# N-photon ionisation: generalised cross section and photon statistics

I want the rate at which light ionises an atom by absorption of $N$ photons, written as the product of an atomic factor, a power of the mean photon flux and a factor that describes the statistics of the light. I derive it first for a classical monochromatic wave and then for a quantised narrow-band field. At the end I evaluate it for two-photon ionisation of hydrogen in its ground state.

## 1. Premises and conventions

I use Hartree atomic units with Gaussian electrodynamics, so $\hbar=m_e=e=1$ and $c=1/\alpha$, where $\alpha$ is the fine-structure constant. The units of length, energy and time are $a_0$, $E_h$ and $t_0=\hbar/E_h$. The results hold under five premises.

**P1. Atom.** One nonrelativistic electron, with spin ignored, moves in the field of a fixed centre and has the Hamiltonian $H_0$. It starts in a nondegenerate bound state $|\phi_0\rangle$ of energy $E_0<0$. The continuum begins at $E=0$. Its states carry a discrete channel label $\beta$ and are normalised in energy:

$$\langle E,\beta|E',\beta'\rangle=\delta(E-E')\,\delta_{\beta\beta'}.$$

**P2. Coupling.** The light is linearly polarised along $z$ and couples in the electric-dipole approximation. In the length form, for an electron of charge $-1$, the interaction is $H'=z\,\mathcal E(t)$, with $\mathcal E$ the electric field at the atom.

**P3. Lowest order.** For light of frequency $\omega$ I write $E_j=E_0+j\omega$, and $N$ is the smallest integer with $E_N>0$. I keep the lowest order in the field that gives a nonzero rate. The initial state is thereby treated as unshifted and undepleted.

**P4. No intermediate resonance.** The energies $E_1,\dots,E_{N-1}$ lie at a distance of at least $\Delta>0$ from the spectrum of $H_0$. The resolvent $G(E)=(E-H_0)^{-1}$ then has norm at most $1/\Delta$ at each of them. I take the matrix elements built from it to be finite and smooth in the final energy and in the photon frequencies.

**P5. Narrow band.** When the light is not monochromatic, its frequencies lie within $\pm b$ of $\omega$. I work in the limit $b\to0$, with $Nb$ small compared with $\Delta$, with $E_N$ and with the energy scale on which the matrix elements vary.

## 2. The amplitude of order N

I start with a classical wave that is switched on slowly from $t=-\infty$:

$$\mathcal E(t)=\mathcal E_0\,e^{\eta t}\cos\omega t=\frac{\mathcal E_0}{2}\,e^{\eta t}\left(e^{-i\omega t}+e^{i\omega t}\right),\qquad \eta\to0^+ .$$

Expanding the state in powers of the field turns the Schrödinger equation into the chain

$$\left(i\partial_t-H_0\right)\psi^{(j)}=z\,\mathcal E(t)\,\psi^{(j-1)},\qquad \psi^{(0)}=e^{-iE_0t}\phi_0 .$$

At each step the factor $e^{-i\omega t}$ raises the energy carried by the time dependence by $\omega$, which is an absorption. The factor $e^{i\omega t}$ lowers it by $\omega$, which is an emission. A term of order at most $N$ with fewer than $N$ absorptions carries an energy $E_m$ with $m<N$. By P3 and P4 this energy is negative, so it matches no continuum energy. The lowest-order rate therefore comes from the term with $N$ absorptions and no emission, and from here on $\psi^{(j)}$ means the term with $j$ absorptions.

I try the form

$$\psi^{(j)}=\left(\frac{\mathcal E_0}{2}\right)^{j}e^{-iE_jt+j\eta t}\,\phi_j .$$

The operator $i\partial_t$ multiplies it by $E_j+ij\eta$, so the chain reduces to

$$\left(E_j+ij\eta-H_0\right)\phi_j=z\,\phi_{j-1},\qquad \phi_j=G(E_j+ij\eta)\,z\,\phi_{j-1}. \tag{1}$$

This solution vanishes as $t\to-\infty$. A nonzero solution of the homogeneous equation has constant norm and would violate that initial condition, so none is added.

For $j<N$, P4 lets me set $\eta=0$ in the resolvent. In the last step $E_N$ lies in the continuum, and I keep $\gamma=N\eta$ finite. Projecting on $\langle E,\beta|$, which is an eigenvector of $H_0$, gives the continuum amplitude

$$c_\beta(E,t)=\left(\frac{\mathcal E_0}{2}\right)^{N}\frac{e^{-iE_Nt+\gamma t}}{E_N-E+i\gamma}\,M^{(N)}_\beta(E), \tag{2}$$

with the $N$-photon matrix element

$$M^{(N)}_\beta(E)=\langle E,\beta|\,z\,G(E_{N-1})\,z\cdots z\,G(E_1)\,z\,|\phi_0\rangle . \tag{3}$$

It contains $N$ dipole operators and $N-1$ resolvents. Each resolvent includes the sum over all bound states and the integral over the continuum.

## 3. The rate

With energy normalisation the ionisation probability is $P=\sum_\beta\int dE\,|c_\beta|^2$, with no further density of states. In $|c_\beta|^2$ the time enters through $e^{2\gamma t}$, so

$$\frac{dP}{dt}=\left(\frac{\mathcal E_0}{2}\right)^{2N}e^{2\gamma t}\sum_\beta\int_0^\infty dE\,\frac{2\gamma}{(E-E_N)^2+\gamma^2}\,\bigl|M^{(N)}_\beta(E)\bigr|^2 .$$

The Lorentzian has area $2\pi$ for every $\gamma>0$, and its width goes to zero with $\gamma$. Since $E_N$ lies inside the range of integration and the matrix element is smooth there, the Lorentzian acts in the limit as $2\pi\delta(E-E_N)$. The rate becomes independent of time:

$$W=2\pi\left(\frac{\mathcal E_0}{2}\right)^{2N}\sum_\beta\bigl|M^{(N)}_\beta\bigr|^2 . \tag{4}$$

Here and below a matrix element without an argument is taken at $E=E_N$.

## 4. The cross section and its units

The cycle-averaged Poynting flux of the wave is $I=c\,\mathcal E_0^2/8\pi$, and the photon flux is $\Phi=I/\omega$. With $c=1/\alpha$ this gives

$$\left(\frac{\mathcal E_0}{2}\right)^2=2\pi\alpha\omega\,\Phi . \tag{5}$$

Each absorbed photon contributes one such factor to (4). Hence

$$\boxed{\,W=\sigma_N\Phi^N,\qquad \sigma_N=2\pi\,(2\pi\alpha\omega)^N\sum_\beta\bigl|M^{(N)}_\beta\bigr|^2\,} \tag{6}$$

This defines the generalised cross section $\sigma_N$, which is independent of the intensity. For $N=1$ it reduces to $\sigma_1=4\pi^2\alpha\omega\sum_\beta|\langle E_1,\beta|z|\phi_0\rangle|^2$.

To find the units I restore the constants. The factor $2\pi$ in (4) becomes $2\pi/\hbar$. With $\Phi=I/\hbar\omega$ and $e^2=\alpha\hbar c$, equation (5) becomes $(e\mathcal E_0/2)^2=2\pi\alpha\hbar^2\omega\Phi$. Therefore

$$\sigma_N=\frac{2\pi}{\hbar}\left(2\pi\alpha\hbar^2\omega\right)^N\sum_\beta\bigl|M^{(N)}_\beta\bigr|^2 .$$

In (3) the dipoles supply length to the power $N$, the resolvents energy to the power $1-N$, and the continuum state energy to the power $-1/2$. So $|M|^2$ has the dimension $\text{length}^{2N}\,\text{energy}^{1-2N}$. The prefactor has the dimension $\hbar^{N-1}\,\text{energy}^{N}$. Their product is $\text{length}^{2N}\,\text{time}^{N-1}$.

A value of $\sigma_N$ in atomic units is thus converted by multiplying it by $a_0^{2N}t_0^{N-1}$. With $\Phi$ in $\mathrm{cm^{-2}\,s^{-1}}$ and $W$ in $\mathrm{s^{-1}}$, the cross section is in $\mathrm{cm}^{2N}\,\mathrm{s}^{N-1}$.

## 5. The quantised field

Now I take a set of modes $\lambda$ in a volume $V$, with a common direction and polarisation and with frequencies $\omega_\lambda$ that obey P5. In the interaction picture of the free field, the field at the atom is $\hat{\mathcal E}^++\hat{\mathcal E}^-$, where

$$\hat{\mathcal E}^+(t)=\sum_\lambda\hat e_\lambda\,e^{-i\omega_\lambda t},\qquad \hat e_\lambda=i\sqrt{\frac{2\pi\omega_\lambda}{V}}\;a_\lambda,\qquad \hat{\mathcal E}^-=\bigl(\hat{\mathcal E}^+\bigr)^\dagger ,$$

and $[a_\lambda,a_{\lambda'}^\dagger]=\delta_{\lambda\lambda'}$. Atom and field are initially uncorrelated. Angle brackets denote an average over the initial state of the field.

The term with $N$ absorptions is built from $\hat{\mathcal E}^+$ alone. The operators $\hat e_\lambda$ commute with one another, so the recursion (1) goes through with $\hat e_\lambda$ in place of $\mathcal E_0/2$ and a sum over modes at each step. The amplitude (2) becomes an operator on the field:

$$\hat c_\beta(E,t)=\sum_{\lambda_1\dots\lambda_N}\frac{e^{-i(E_0+\Omega)t+\gamma t}}{E_0+\Omega-E+i\gamma}\,M^{(N)}_\beta(E;\omega_{\lambda_1},\dots,\omega_{\lambda_N})\;\hat e_{\lambda_N}\cdots\hat e_{\lambda_1}. \tag{7}$$

Here $\Omega=\omega_{\lambda_1}+\dots+\omega_{\lambda_N}$, and the $j$-th resolvent in the matrix element is taken at $E_0+\omega_{\lambda_1}+\dots+\omega_{\lambda_j}$.

**Removing the mode dependence of the matrix element.** The argument of the $j$-th resolvent differs from $E_j$ by an amount $\xi$ with $|\xi|\le jb$. The resolvent identity reads $G(E_j+\xi)-G(E_j)=-\xi\,G(E_j+\xi)\,G(E_j)$. By P4 the norm of $G(E_j+\xi)$ is at most $1/(\Delta-|\xi|)$, so

$$\frac{\|G(E_j+\xi)-G(E_j)\|}{\|G(E_j)\|}\le\frac{jb}{\Delta-jb}. \tag{8}$$

The right side vanishes in the limit P5. I can therefore replace the matrix element in (7) by (3) and take it out of the sum over modes. This is the step in which the absence of an intermediate resonance separates the atom from the statistics of the light.

**Summing over final states.** The final state of the field is not observed. Summing over a complete set of such states gives $P=\sum_\beta\int dE\,\langle\hat c_\beta^\dagger\hat c_\beta\rangle$. A term with total frequency $\Omega'$ from $\hat c^\dagger_\beta$ and a term with $\Omega$ from $\hat c_\beta$ together carry the time factor $e^{i(\Omega'-\Omega)t+2\gamma t}$. I differentiate it and combine the result with the two denominators. With $x=E-E_0$ this produces the kernel

$$K(x)=\frac{2\gamma+i(\Omega'-\Omega)}{(x-\Omega'+i\gamma)(x-\Omega-i\gamma)}=\frac{i}{x-\Omega'+i\gamma}-\frac{i}{x-\Omega-i\gamma}.$$

As $\gamma\to0^+$, the Sokhotski–Plemelj formula gives, with $\mathcal P$ the principal value,

$$K(x)\to\pi\delta(x-\Omega')+\pi\delta(x-\Omega)+i\,\mathcal P\frac{1}{x-\Omega'}-i\,\mathcal P\frac{1}{x-\Omega}.$$

Both $\Omega$ and $\Omega'$ lie within $Nb$ of $N\omega$. Integrated against the smooth function $|M^{(N)}_\beta(E)|^2$, the two principal values cancel in the limit P5, and the delta functions add to $2\pi\delta(x-N\omega)$.

I keep the phases $e^{i(\Omega'-\Omega)t}$, because $bt$ need not be small. With them the mode sums factorise into $N$ copies of $\hat{\mathcal E}^+(t)$ on the right and $N$ copies of $\hat{\mathcal E}^-(t)$ on the left:

$$W=2\pi\sum_\beta\bigl|M^{(N)}_\beta\bigr|^2\,\Bigl\langle\bigl(\hat{\mathcal E}^-\bigr)^N\bigl(\hat{\mathcal E}^+\bigr)^N\Bigr\rangle . \tag{9}$$

The normal order follows from the product $\hat c^\dagger\hat c$, in which all annihilation operators stand to the right.

**Introducing the flux.** The cycle-averaged energy density of the beam above the vacuum value is $\langle\hat{\mathcal E}^-\hat{\mathcal E}^+\rangle/2\pi$. Multiplying by $c/\omega$ gives the mean photon flux, so

$$\langle\hat{\mathcal E}^-\hat{\mathcal E}^+\rangle=2\pi\alpha\omega\,\Phi ,$$

which is the counterpart of (5). For a single mode with mean photon number $\bar n$ it gives $\Phi=c\bar n/V$. I define the normalised correlation function of order $N$, with all fields taken at the atom and at the same time:

$$g^{(N)}=\frac{\bigl\langle(\hat{\mathcal E}^-)^N(\hat{\mathcal E}^+)^N\bigr\rangle}{\langle\hat{\mathcal E}^-\hat{\mathcal E}^+\rangle^N}.$$

Equation (9) then becomes

$$\boxed{\,W=g^{(N)}\,\sigma_N\,\Phi^N\,} \tag{10}$$

with the same $\sigma_N$ as in (6). The factor $g^{(N)}$ multiplies every channel alike, so the branching ratios are independent of the statistics. Since $g^{(1)}=1$ by definition, the one-photon rate is fixed by the mean flux.

## 6. The statistical factor

**Coherent light.** A coherent state is an eigenvector of every $a_\lambda$ and hence of $\hat{\mathcal E}^+$. If the eigenvalue is $\mathcal E^+$, the numerator and the denominator of $g^{(N)}$ both equal $|\mathcal E^+|^{2N}$. So $g^{(N)}=1$, and the classical result (6) is recovered.

**Chaotic light.** I define it as a mixture of coherent states in which the mode amplitudes are independent complex Gaussian variables with zero mean and uniformly distributed phase. A normally ordered average is then an ordinary average over the eigenvalue $\mathcal E^+$.

This eigenvalue is a linear combination of the mode amplitudes, so it is a Gaussian variable of the same kind. Its density in the complex plane is proportional to $e^{-v}$, where $v=|\mathcal E^+|^2/\langle|\mathcal E^+|^2\rangle$. After integration over the phase, the area element is proportional to $dv$. Thus $v$ has the normalised density $e^{-v}$, and

$$g^{(N)}=\int_0^\infty v^N e^{-v}\,dv=N!\,. \tag{11}$$

At equal mean flux, chaotic light ionises $N!$ times as fast as coherent light.

**One mode, in terms of photon numbers.** Applying $a$ repeatedly to a number state shows that $a^{\dagger N}a^N$ has the eigenvalue $n(n-1)\cdots(n-N+1)$. For a photon-number distribution $p_n$, therefore,

$$g^{(N)}=\frac{1}{\bar n^N}\sum_n p_n\,n(n-1)\cdots(n-N+1)=\frac{Q^{(N)}(1)}{\bar n^N},$$

where $Q^{(N)}$ is the $N$-th derivative of $Q(\zeta)=\sum_np_n\zeta^n$. For the thermal distribution $p_n=\bar n^n/(1+\bar n)^{n+1}$ the geometric series gives $Q=1/[1+\bar n(1-\zeta)]$. Then $Q^{(N)}(1)=N!\,\bar n^N$, in agreement with (11) for every $\bar n>0$. A state with a definite number $n\ge1$ of photons has $g^{(2)}=1-1/n$, so a single photon gives no two-photon rate.

## 7. Two photons on hydrogen 1s

I take $H_0=-\tfrac12\nabla^2-1/r$, with bound energies $-1/2n^2$ for principal quantum number $n$. I write wave functions as $u(r)Y_{lm}/r$. The ground state has $E_0=-\tfrac12$ and $u_{1s}=2re^{-r}$.

I restrict the frequency to $\tfrac14<\omega<\tfrac38$. The lower limit lets two photons reach the continuum, and the upper limit keeps $E_1$ below the 2p level. I define

$$\kappa=\sqrt{1-2\omega},\qquad \nu=\frac1\kappa,\qquad k=\sqrt{4\omega-1},$$

so that $E_1=-\kappa^2/2$, $E_2=k^2/2$ and $\nu<2$.

### Angular reduction

The operator $z=r\cos\theta$ conserves $m=0$ and changes $l$ by one:

$$\cos\theta\,Y_{00}=\frac{Y_{10}}{\sqrt3},\qquad \cos\theta\,Y_{10}=\frac{Y_{00}}{\sqrt3}+\frac{2\,Y_{20}}{\sqrt{15}}.$$

The first-order function is therefore a p wave, $\phi_1=\chi(r)Y_{10}/(\sqrt3\,r)$. Equation (1) becomes

$$(E_1-h)\chi=2r^2e^{-r},\qquad h=-\frac12\frac{d^2}{dr^2}+\frac1{r^2}-\frac1r . \tag{12}$$

The final channels are s and d waves with radial functions $u_{kl}$. With $R_l=\int_0^\infty u_{kl}\,r\,\chi\,dr$, their matrix elements are $R_0/3$ and $2R_2/(3\sqrt5)$. I choose real $u_{kl}$, since a channel phase drops out of (6). Then

$$\sigma_2=2\pi(2\pi\alpha\omega)^2\left(\frac{R_0^2}{9}+\frac{4R_2^2}{45}\right). \tag{13}$$

### The intermediate function

Solving (12) carries out the sum over all intermediate states. Direct differentiation gives, for any $s$,

$$(E_1-h)\,r^2e^{-sr}=\left[(1-2s)\,r+\tfrac12(s^2-\kappa^2)\,r^2\right]e^{-sr}.$$

At $s=1$ the right side is $(\omega r^2-r)e^{-r}$. I therefore try

$$\chi=\frac2\omega\,r^2e^{-r}+r^2\int_\kappa^1 f(s)\,e^{-sr}\,ds .$$

The first term produces the source in (12) together with a remainder $-(2/\omega)re^{-r}$. In the second term I use $re^{-sr}=-\partial_se^{-sr}$ and integrate by parts. Its contribution is

$$r\int_\kappa^1\left[(1-2s)f+\frac12\frac{d}{ds}\bigl((s^2-\kappa^2)f\bigr)\right]e^{-sr}ds-\frac r2\Bigl[(s^2-\kappa^2)f\,e^{-sr}\Bigr]_\kappa^1 .$$

The integrand vanishes if

$$\frac{f'}{f}=\frac{2(s-1)}{s^2-\kappa^2}=\frac{1-\nu}{s-\kappa}+\frac{1+\nu}{s+\kappa}.$$

The boundary term at $s=1$ is $-\omega f(1)\,re^{-r}$, and it cancels the remainder if $f(1)=-2/\omega^2$. These two conditions give

$$f(s)=-\frac{2}{\omega^2}\left(\frac{s-\kappa}{1-\kappa}\right)^{1-\nu}\left(\frac{s+\kappa}{1+\kappa}\right)^{1+\nu}.$$

Because $\nu<2$, this function is integrable, and the boundary term at $s=\kappa$ vanishes as $(s-\kappa)^{2-\nu}$. The resulting $\chi$ is regular at the origin and square integrable. It is the unique such solution, since $E_1$ is not an eigenvalue of $h$.

The substitution $s(y)=\kappa+(1-\kappa)\,y^{1/(2-\nu)}$ removes the singularity at the lower end:

$$\chi=\frac2\omega\,r^2e^{-r}-\frac{2(1-\kappa)}{\omega^2(2-\nu)}\,r^2\int_0^1\left(\frac{s(y)+\kappa}{1+\kappa}\right)^{1+\nu}e^{-s(y)r}\,dy . \tag{14}$$

I check the sign and the factor at the 2p pole. As $\omega\to\tfrac38$, I have $s(y)\to\tfrac12$ for $y<1$, and $2-\nu\simeq8(\tfrac38-\omega)$. So (14) tends to $\tfrac{64}{243}\,r^2e^{-r/2}/(\omega-\tfrac38)$. The 2p term of the spectral expansion of the resolvent is $u_{2p}\langle u_{2p}|r|u_{1s}\rangle/(\omega-\tfrac38)$. With $u_{2p}=r^2e^{-r/2}/\sqrt{24}$ it gives the same expression.

### The continuum integrals

Radial waves of asymptotic amplitude $\sqrt{2/\pi}$ are normalised to $\delta(k-k')$. Since $\delta(E-E')=\delta(k-k')/k$, P1 requires the amplitude $\sqrt{2/\pi k}$. The regular Coulomb functions with this amplitude are

$$u_{kl}=C_l\,r^{l+1}e^{-ikr}\,{}_1F_1\!\left(l+1+\tfrac ik;\,2l+2;\,2ikr\right),$$

$$C_0=\frac{2}{\sqrt{1-e^{-2\pi/k}}},\qquad C_2=\frac{C_0}{30}\sqrt{(1+k^2)(1+4k^2)}.$$

By (14), I need the integrals $J_l(s)=\int_0^\infty u_{kl}\,r^3e^{-sr}\,dr$. I use the Laplace transform

$$\int_0^\infty r^{B-1}e^{-pr}\,{}_1F_1(A;B;qr)\,dr=\Gamma(B)\,p^{A-B}(p-q)^{-A},$$

valid for $B>0$ and $\operatorname{Re}p>\max(0,\operatorname{Re}q)$. With $p=s+ik$ and $q=2ik$ it gives

$$\int_0^\infty u_{kl}\,r^{l}e^{-sr}\,dr=C_l\,(2l+1)!\,\frac{X}{D^{l+1}},$$

where $D=s^2+k^2$ and $X=\exp[-(2/k)\arctan(k/s)]$.

Each further power of $r$ is one application of $-\partial_s$. I need three for $l=0$ and one for $l=2$. Using $\partial_sX=2X/D$ and $\partial_sD=2s$, I find

$$J_0=8C_0\,\frac{X}{D^4}\left[3s^3-9s^2+6s-1+k^2(2-3s)\right],\qquad J_2=240\,C_2\,\frac{X}{D^4}\,(3s-1). \tag{15}$$

The functions $u_{kl}$ are bounded and $s\ge\kappa>0$, so the integrals over $r$ and $y$ converge absolutely and may be exchanged. This leaves a single quadrature for each channel:

$$R_l=\frac2\omega\,J_l(1)-\frac{2(1-\kappa)}{\omega^2(2-\nu)}\int_0^1\left(\frac{s(y)+\kappa}{1+\kappa}\right)^{1+\nu}J_l\bigl(s(y)\bigr)\,dy . \tag{16}$$

## 8. Numerical illustration

I take a photon energy of 10 eV, a mean intensity of 10¹⁰ W/cm² and a half-bandwidth of 1 meV. The photon energy lies inside the window of Section 7, which runs from 6.80 eV to 10.2 eV. The electron leaves with 6.39 eV.

The level nearest to $E_1$ is the one with $n=2$, so $\Delta=\tfrac38-\omega$, or 0.204 eV. The bound (8) on the relative change of the resolvent across the band is then 0.0049.

Evaluating (15) and (16) gives, in atomic units:

| Quantity | Value |
|---|---|
| $\omega$ | 0.3675 |
| $\kappa$ | 0.5148 |
| $\nu$ | 1.943 |
| $k$ | 0.6855 |
| $R_0$ | −42.8 |
| $R_2$ | −167 |
| $R_0^2/9+4R_2^2/45$ | 2690 |

The d channel carries a fraction 0.924 of the rate. Equation (13) gives a cross section of 4.80 atomic units. The conversion factor $a_0^4t_0$ is 1.897 × 10⁻⁵⁰ cm⁴ s, so

**$\sigma_2$ = 9.10 × 10⁻⁵⁰ cm⁴ s.**

The mean photon flux is 6.24 × 10²⁷ cm⁻² s⁻¹, which by (5) corresponds to a field amplitude $\mathcal E_0$ of 5.34 × 10⁻⁴ atomic units. For the 1s state $\langle z^2\rangle=1$. Equation (1) and P4 then bound the squared norm of the one-absorption term $\psi^{(1)}$ by $(\mathcal E_0/2\Delta)^2$, which is 0.0013 at this amplitude.

By (10), coherent light of this flux ionises the atom at a rate of **3.55 × 10⁶ s⁻¹**. Chaotic light of the same mean flux has $g^{(2)}=2$ by (11) and ionises it at **7.09 × 10⁶ s⁻¹**.

Chaotic and coherent light are compared in the figure, which shows the two-photon rate (10) of hydrogen 1s against the mean intensity at a fixed photon energy of 10 eV, with the example at 10¹⁰ W/cm² marked. On the logarithmic axes both rates are straight lines of slope 2, since each is proportional to $\Phi^2$. The statistics of the light set only the height of the line, and the chaotic rate is twice the coherent one at every intensity shown.

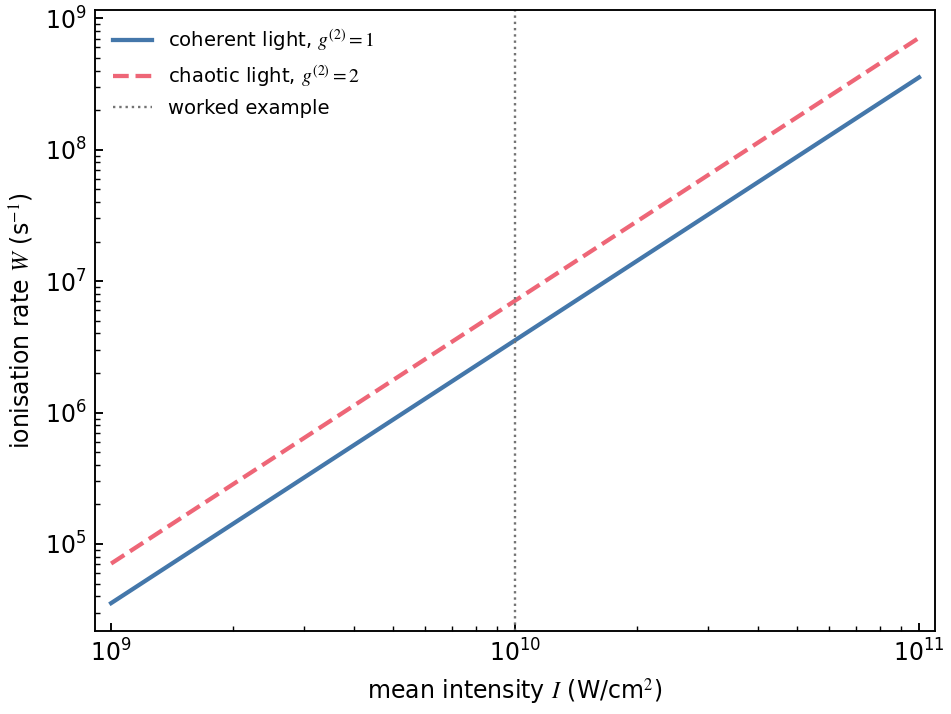

